**Student:** Sputtered atoms have a flux that falls as $E^{-2}$ at high energy. If two such atoms leave together as a dimer, should I not multiply the two laws and get $E^{-4}$?

**Lecturer:** The product is the right start, but it is a density in two energies and two solid angles. The condition for binding is set in relative velocity, and the change of variables supplies another power of $E$. For a cluster of $n$ atoms the result will be
$$F_n\propto E^{-(5n-1)/2},$$
so atoms give $E^{-2}$ and dimers give $E^{-9/2}$. Here $E$ is the translational energy of the whole cluster, and $F_n$ is the number of clusters emitted per impact, per unit energy and per unit solid angle, at a fixed polar angle $\theta<90^\circ$ from the surface normal.

**Student:** Then state what you assume, so that I know where to attack.

**Lecturer:** There are four premises.

1. Single atoms of mass $m$ follow the Thompson law with a planar surface barrier $U$. With yield $Y$ and energy $\varepsilon$ outside the surface,
$$F_1(\varepsilon,\Omega)=Y\,\frac{2U\varepsilon}{(\varepsilon+U)^3}\,\frac{\cos\theta}{\pi}.$$
The law is taken without an upper cut-off in energy.
2. Apart from a correlation factor, the velocities of the $n$ atoms from one impact are independently distributed.
3. The atoms combine only if their relative velocities lie in a fixed bounded region. The correlation factor and the binding probability together form a function $G_n$ of the relative velocities, which does not depend on the common velocity.
4. Once outside the barrier, the atoms feel no forces except their mutual ones, and the clusters counted do not break up.

**Student:** Is the first formula normalised?

**Lecturer:** Yes. With $x=\varepsilon/U$ the energy integral is $\int_0^\infty 2x\,(1+x)^{-3}dx=1$, and the integral of $\cos\theta/\pi$ over the outward hemisphere is 1. The total is therefore $Y$.

### From energy to velocity

**Student:** Why leave energy at all?

**Lecturer:** Because premise 3 fixes a region in velocity space. Let $f(\mathbf v)\,d^3v$ be the mean number of atoms emitted per impact with velocity in $d^3v$. Since $\varepsilon=mv^2/2$, we have $d\varepsilon=mv\,dv$, and
$$d^3v=v^2\,dv\,d\Omega=\frac{v}{m}\,d\varepsilon\,d\Omega .$$
Equal counts require $f\,d^3v=F_1\,d\varepsilon\,d\Omega$, so $f=(m/v)F_1$. Inserting the Thompson law gives
$$f(\mathbf v)=\frac{YUm^2}{\pi}\,\frac{v\cos\theta}{\left(mv^2/2+U\right)^3}.$$
For $mv^2/2\gg U$ this falls as $v/v^6=v^{-5}$, which is $\varepsilon^{-5/2}$. That is the power each atom contributes.

**Student:** So $f$ is a count of emitted atoms, not the density of a gas above the surface?

**Lecturer:** Yes. A density would carry a further division by the normal velocity. Premise 2 multiplies counts from one impact, so $f$ is the quantity to multiply.

### Counting the clusters

**Student:** You call the atoms independent and yet correlated. Which is it?

**Lecturer:** The product of the $f$'s carries the dependence on the common velocity, and $G_n$ carries the rest: emission close together in space and time, and the chance of binding. The number of clusters per impact is
$$dN_n=\frac{1}{n!}\,G_n\prod_{i=1}^{n}f(\mathbf v_i)\,d^3v_i .$$
The factor $1/n!$ removes the multiple counting of identical atoms.

Now introduce the centre-of-mass velocity and $n-1$ relative velocities,
$$\mathbf V=\frac1n\sum_{i=1}^n\mathbf v_i,\qquad \mathbf w_j=\mathbf v_j-\mathbf v_1,\quad j=2,\dots,n .$$

**Student:** That change of variables could hide a factor.

**Lecturer:** Do it in two steps. Going from $(\mathbf v_1,\dots,\mathbf v_n)$ to $(\mathbf v_1,\mathbf w_2,\dots,\mathbf w_n)$ is a triangular transformation with ones on the diagonal, so its determinant is 1. Then
$$\mathbf V=\mathbf v_1+\frac1n\sum_{j=2}^n\mathbf w_j$$
is a shift of $\mathbf v_1$ at fixed $\mathbf w_j$, again with determinant 1. Hence
$$\prod_{i=1}^n d^3v_i=d^3V\prod_{j=2}^n d^3w_j .$$

Mutual forces cannot change $\mathbf V$, so it is also the velocity of the finished cluster. First take the relative-velocity region to be so small that each $f(\mathbf v_i)$ may be replaced by $f(\mathbf V)$. Define
$$\Gamma_n=\frac1{n!}\int G_n\prod_{j=2}^n d^3w_j,\qquad \Gamma_1=1 .$$
By premise 3, $\Gamma_n$ is a constant, which we take to be finite and positive. Therefore
$$dN_n=\Gamma_n\,[f(\mathbf V)]^n\,d^3V .$$

### Back to energy

**Student:** And the cluster mass enters on the way back?

**Lecturer:** Yes. With $E=nmV^2/2$, we have $dE=nmV\,dV$ and
$$d^3V=\frac{V}{nm}\,dE\,d\Omega .$$
Each atom moving at $V$ has energy $mV^2/2=E/n$. So
$$F_n=\Gamma_n\,\frac{V}{nm}\left[\frac{YUm^2}{\pi}\,\frac{V\cos\theta}{(E/n+U)^3}\right]^n .$$
There are $n+1$ factors of $V=\sqrt{2E/(nm)}$. Writing $E/n+U=(E+nU)/n$, we obtain
$$F_n(E,\Omega)=A_n\cos^n\theta\,\frac{E^{(n+1)/2}}{(E+nU)^{3n}},$$
$$A_n=\frac{\Gamma_n}{nm}\left(\frac{YUm^2}{\pi}\right)^n\left(\frac{2}{nm}\right)^{(n+1)/2}n^{3n}.$$

**Student:** Does it return the Thompson law for one atom?

**Lecturer:** For $n=1$ the prefactor is $A_1=2YU/\pi$, and the energy factor is $E/(E+U)^3$. That is premise 1.

For the tail, let $E\gg nU$. The denominator becomes $E^{3n}$, and the power is
$$\frac{n+1}{2}-3n=-\frac{5n-1}{2}.$$
For $n=2$ this is $-9/2$.

**Student:** Show me where my $E^{-4}$ lost its half power.

**Lecturer:** Keep your product of two single-atom laws. At fixed direction it scales as $E^{-4}$. Now ask how large the permitted region is for the second atom once the first is chosen. A fixed volume $\Delta^3w$ covers a volume
$$\Delta\varepsilon\,\Delta\Omega=\frac{m}{V}\,\Delta^3w\propto E^{-1/2}$$
in energy and solid angle. The permitted energy difference grows as $V$, but the permitted solid angle shrinks as $V^{-2}$. The product is $E^{-4}E^{-1/2}=E^{-9/2}$. For $n$ atoms there are $n-1$ such regions, and $2n+(n-1)/2=(5n-1)/2$.

### Does the region have to be small?

**Student:** You replaced every $f(\mathbf v_i)$ by $f(\mathbf V)$. A real number of electronvolts can sit in the relative motion. Does the exponent survive?

**Lecturer:** It does, because the region is bounded. Write $\mathbf v_i=\mathbf V+\boldsymbol\delta_i$. The $\boldsymbol\delta_i$ are linear combinations of the $\mathbf w_j$, so there is a fixed speed $d$ with $|\boldsymbol\delta_i|\le d$. At fixed direction,
$$\frac{f(\mathbf V+\boldsymbol\delta_i)}{f(\mathbf V)}=\left(1+\frac{\delta_{i,z}}{V\cos\theta}\right)\left[\frac{mV^2/2+U}{m|\mathbf V+\boldsymbol\delta_i|^2/2+U}\right]^3,$$
where $z$ is the outward normal. For $V\cos\theta>d$ all the atoms move outwards. The first factor differs from 1 by at most $d/(V\cos\theta)$. In the second, $|\mathbf V+\boldsymbol\delta_i|$ lies between $V-d$ and $V+d$. Both factors tend to 1 as $V\to\infty$, uniformly over the region. The average of their product, weighted with $G_n$, tends to 1 as well. A finite region thus changes the approach to the tail but leaves its exponent and its prefactor unchanged.

**Student:** And if the correlations did depend on energy?

**Lecturer:** Then premise 3 would be broken. If, for example, $G_n$ carried an extra factor $E^{-a}$, the same steps would give the exponent $-(5n-1)/2-a$. The value $-(5n-1)/2$ therefore rests on the energy independence of $G_n$.

### How the tail is reached

**Student:** At what energy may I use the bare power law?

**Lecturer:** Define the local exponent as the negative logarithmic slope of the small-region formula:
$$s_n(E)=-\frac{d\ln F_n}{d\ln E}=\frac{3nE}{E+nU}-\frac{n+1}{2}
=\frac{5n-1}{2}-\frac{3n^2U}{E+nU}.$$
It lies below its limit at every finite energy. It is short of the limit by a chosen amount $\eta$, with $0<\eta<3n$, at
$$E_\eta=nU\left(\frac{3n}{\eta}-1\right).$$
The energy per atom, $E_\eta/n$, grows with $n$, so larger clusters reach their tail later even when compared per atom.

How far above the barrier must the energy per atom lie before the flux follows its bare power law? The plot shows the local exponent $s_n$ of the small-region formula at fixed direction, for one, two and three atoms, against $E/(nU)$; it is negative where the flux still rises with energy. The curves level off towards 2, $9/2$ and 7, and at the same energy per atom the larger cluster is further below its limit.

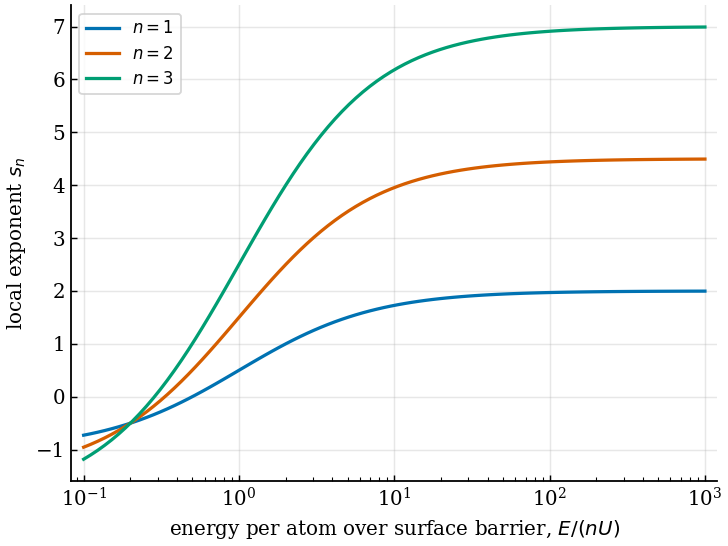

### Illustration: Al₂ from Al

**Student:** Put in numbers for aluminium dimers.

**Lecturer:** Take a model aluminium target with an assumed surface barrier of 3.5 eV. Compare the flux at 100 eV with the flux at 400 eV, both along the surface normal. The constants $A_n$ cancel, and with them the atomic mass and the yield. The small-region formula gives the drop factor
$$D_n=\frac{F_n(E_1)}{F_n(E_2)}=\left(\frac{E_1}{E_2}\right)^{(n+1)/2}\left(\frac{E_2+nU}{E_1+nU}\right)^{3n}.$$
The bare tail gives $(E_2/E_1)^{(5n-1)/2}$.

| Emitted particle | Drop factor $D_n$ | Drop factor of the bare tail |
|---|---|---|
| Al | 14.8 | 16 |
| Al₂ | 379 | 512 |

**Student:** Why is the dimer value below that of the bare tail?

**Lecturer:** The local exponent $s_2$ is 4.11 at the lower energy and 4.40 at the upper one, both below $9/2$. It comes within 0.1 of $9/2$ at a dimer energy of 413 eV.

**Student:** That still uses the small region. Give the pair some relative motion.

**Lecturer:** Let the dimer form, with constant $G_2$, whenever the relative kinetic energy $mw^2/4$ is below an assumed limit $\varepsilon_b$ of 1 eV. Measure speeds in units of $\sqrt{2U/m}$. The limiting relative speed then obeys $w_0^2=2\varepsilon_b/U$, and the dimer speed obeys $V^2=E/(2U)$. The two atoms have velocities $\mathbf V\pm\mathbf w/2$. Let $c$ be the cosine of the angle between $\mathbf w$ and the normal, and let $w=xw_0$. The product of the normal velocities is $V^2-w^2c^2/4$, and the squared speeds are $V^2+w^2/4\pm Vwc$. Averaging over the sphere of relative velocities multiplies the small-region flux by
$$Q(V)=\int_0^1\!3x^2dx\int_0^1\!dc\left(1-\frac{w^2c^2}{4V^2}\right)\left[\frac{(1+V^2)^2}{(1+V^2+w^2/4)^2-V^2w^2c^2}\right]^3 .$$
The integral over $c$ runs from 0 to 1 because the integrand is even in $c$.

At the two energies $Q$ is 0.9856 and 0.9965. The dimer drop factor becomes $D_2\,Q(V_1)/Q(V_2)$, which is 374, a reduction of 1.1%.

**Student:** So between these energies the dimers thin out faster than the atoms by what factor?

**Lecturer:** With the finite region included, the ratio of dimer flux to atom flux falls by a factor of 25.3. In the tail that ratio scales as $E^{-9/2}/E^{-2}=E^{-5/2}$, the power that each added atom brings. These values belong to the model with its assumed barrier and binding limit.